Absorptance swing under a transparent film in sub-melt laser annealing

PROBLEM

A wafer is annealed with a pulsed laser of vacuum wavelength λ = 532 nm at normal incidence. Some areas are bare, and others carry a transparent oxide film whose thickness t differs from area to area. Every area receives the same pulse. The stack is a model of hafnium dioxide on silicon with assumed optical constants, so the results belong to the model.

Data:
• assumed refractive index of the film: n_f = 2.1, with no absorption in the film
• assumed refractive index of the substrate: n_s = 4.1
• assumed extinction coefficient of the substrate: κ = 0.04
• wafer thickness: d = 0.775 mm
• starting temperature: T₀ = 700 K
• prescribed ceiling for the peak temperature, taken to lie below melting: T_max = 1500 K
• permitted shortfall below the ceiling in part (d): δT = 10 K

Find:
(a) the absorptance A as a function of film thickness;
(b) its smallest and largest values, and the film thicknesses at which they occur;
(c) the peak temperatures when the fluence is set so that the hottest possible area just reaches T_max;
(d) the thickness tolerance about the hottest condition for which the peak temperature stays within δT of the ceiling;
(e) the effect of κ on the absorptance.

Premises: The light is a monochromatic plane wave arriving from vacuum. The media are nonmagnetic and isotropic, and their interfaces are flat and parallel. The optical constants do not change during the pulse. For the temperatures, heat flows in one dimension, the thermal properties of the substrate are constant, and the film neither stores nor removes heat. The outer surface is thermally insulated and the back face is held at T₀.

SOLUTION

Step 1. Check that the substrate is opaque

With the time factor exp(−iωt), the complex index of the substrate is N = n_s + iκ. A forward wave varies as exp(iNk₀z), where k₀ = 2π/λ. Its intensity therefore varies as exp(−αz), with

α = 4πκ/λ.

The absorption length is 1/α = 1060 nm. A wave that travels to the back face and returns is attenuated in intensity by the factor exp(−2αd), where 2αd = 1460. The returning wave is dropped, and the substrate then contains a forward wave alone.

Step 2. Find the fields in the film

Let the film occupy 0 < z < t. Let E be the electric field along x and H the magnetic field along y. With Z₀ the impedance of vacuum, define h = Z₀H, which has the same unit as E. Faraday's law gives

h = (1/(ik₀)) dE/dz.

Both E and h are continuous at each interface. Just inside the substrate E = E_s and h = N E_s. The solution of the wave equation in the film that meets these two values at z = t is

E(z) = E_s {cos[n_f k₀(t − z)] − i(N/n_f) sin[n_f k₀(t − z)]}.

Differentiation gives

h(z) = E_s {N cos[n_f k₀(t − z)] − i n_f sin[n_f k₀(t − z)]}.

Introduce the phase thickness

δ = 2πn_f t/λ,

which is in radians, because t and λ are both lengths. At the outer surface, z = 0,

E(0) = E_s [cos δ − i(N/n_f) sin δ],
h(0) = E_s [N cos δ − i n_f sin δ].

In the vacuum there is an incident wave of amplitude E_i and a reflected wave of amplitude rE_i. Hence E(0) = E_i(1 + r) and h(0) = E_i(1 − r). Adding these two relations eliminates r:

2E_i = E_s [(1 + N) cos δ − i(n_f + N/n_f) sin δ].

Step 3. Turn the fields into an absorptance

The time-averaged energy flux is ½ Re(EH*). The incident flux is |E_i|²/(2Z₀), and the flux entering the substrate is n_s|E_s|²/(2Z₀). The substrate absorbs all the flux that enters it, and the film absorbs none. The absorptance is the ratio of the two fluxes:

A = n_s |E_s/E_i|² = 4n_s / |(1 + N) cos δ − i(n_f + N/n_f) sin δ|².

For weak absorption, set κ = 0 in this expression while keeping the substrate opaque. Then N = n_s, and the real and imaginary parts separate:

A = 4n_s / [(1 + n_s)² cos² δ + (n_f + n_s/n_f)² sin² δ].

This is the answer to part (a). Part (e) restores κ.

Step 4. Locate the extremes

Replace cos² δ by 1 − sin² δ. The denominator becomes

(1 + n_s)² − G sin² δ, with G = (n_f² − 1)(n_s² − n_f²)/n_f².

Here 1 < n_f < n_s, so G is positive; its value is 9.59. The absorptance therefore rises steadily as sin² δ goes from 0 to 1.

The minimum occurs at sin² δ = 0. The optical thickness n_f t is then zero or a whole number of half-waves:

A_min = 4n_s/(1 + n_s)² = 0.631.

This is also the absorptance of a bare area. The film of half-wave optical thickness has

t = λ/(2n_f) = 532 nm/(2 × 2.1) = 127 nm.

The maximum occurs at sin² δ = 1, where the optical thickness is an odd number of quarter-waves:

A_max = 4n_f² n_s/(n_f² + n_s)² = 0.999.

The thinnest such film has

t_q = λ/(4n_f) = 532 nm/(4 × 2.1) = 63.3 nm.

The swing is A_max − A_min = 0.368. At the maximum the reflectance is

1 − A_max = [(n_s − n_f²)/(n_s + n_f²)]² = 0.00133.

It would vanish for n_f² = n_s. This completes part (b).

Step 5. Convert absorptance into peak temperature

Let θ = T − T₀. The heat source in the substrate is A I(τ) α exp(−αz), where I(τ) is the incident intensity at time τ and z is now measured from the substrate surface. The heat equation with constant properties is linear, θ starts at zero, and its boundary conditions are homogeneous. Multiplying A by a factor therefore multiplies θ by the same factor at every depth and time. The peak rise is proportional to A.

The quarter-wave area has the largest absorptance, so it sets the fluence. With that area at T_max, an area of absorptance A reaches

T_peak = T₀ + (T_max − T₀) A/A_max.

For a bare area this gives

T_peak = 700 K + (1500 K − 700 K) × 0.631/0.999 = 1205 K.

The temperature difference between the bare and quarter-wave areas is 295 K. The same formula gives the following values for part (c):

• t = 0 nm: A = 0.631, T_peak = 1205 K
• t = 20 nm: δ = 0.496 rad, A = 0.688, T_peak = 1251 K
• t = 63.3 nm: δ = π/2 rad, A = 0.999, T_peak = 1500 K
• t = 100 nm: δ = 2.48 rad, A = 0.732, T_peak = 1287 K
• t = 127 nm: δ = π rad, A = 0.631, T_peak = 1205 K

Suppose that the fluence had been chosen to bring a bare area to T_max. To keep a quarter-wave area at the ceiling, that fluence must be multiplied by

A_min/A_max = [(n_f² + n_s)/(n_f(1 + n_s))]² = 0.631.

Step 6. Find the thickness tolerance

Let the film differ from t_q by Δt. Its phase thickness is δ = (π/2)(1 + Δt/t_q), so cos² δ = sin²(πΔt/(2t_q)). Write D_q = (n_f + n_s/n_f)² for the denominator at quarter-wave thickness. At other thicknesses the denominator is D_q + G cos² δ, and therefore

A/A_max = D_q/(D_q + G cos² δ).

The permitted relative loss of temperature rise is

ε = δT/(T_max − T₀) = 10 K/(1500 K − 700 K) = 0.0125.

Setting A/A_max = 1 − ε and solving for the thickness change gives

|Δt| = (2t_q/π) arcsin √[εD_q/((1 − ε)G)] = 5.96 nm.

For part (d), the film thickness must lie between 57.4 nm and 69.3 nm. The tolerance is symmetric about t_q because the cosine enters as a square.

The peak temperature climbs from its bare-area value to the ceiling at t_q and returns to the bare-area value at the half-wave thickness, staying above T_max − δT only in the narrow window between the two vertical lines. The curve gives T_peak against film thickness for weak absorption, with λ = 532 nm, n_f = 2.1, n_s = 4.1, T₀ = 700 K and the fluence fixed so that the quarter-wave area just reaches T_max = 1500 K.

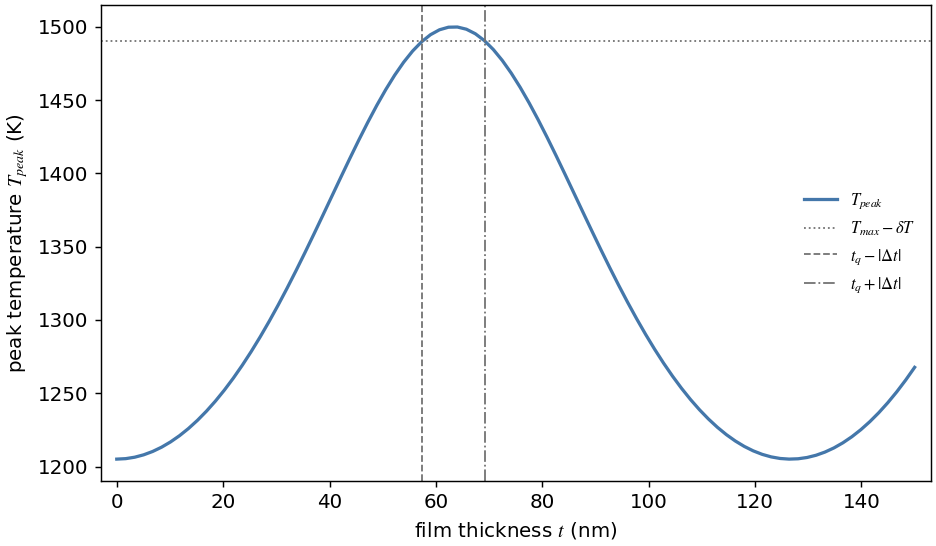

Step 7. Restore the extinction coefficient

Insert N = n_s + iκ in the general absorptance of Step 3 and expand the squared modulus. The result is

A = 4n_s/(P + Q cos 2δ − S sin 2δ),

with

P = ½[(1 + n_s)² + κ² + (n_f + n_s/n_f)² + κ²/n_f²],
Q = ½[(1 + n_s)² + κ² − (n_f + n_s/n_f)² − κ²/n_f²],
S = κ(n_f − 1/n_f).

The combination Q cos 2δ − S sin 2δ ranges between −√(Q² + S²) and +√(Q² + S²). The extreme absorptances are therefore

4n_s/[P + √(Q² + S²)] and 4n_s/[P − √(Q² + S²)].

Both contain κ through κ² alone, so their changes begin at second order in κ. Relative to Step 4, the minimum changes by −4.94 × 10⁻⁵ and the maximum by 4.69 × 10⁻⁶.

Between the extremes, the term S sin 2δ makes the change first order in κ. For the film of 20 nm the absorptance changes by 0.00153, from 0.6880 to 0.6895. This completes part (e).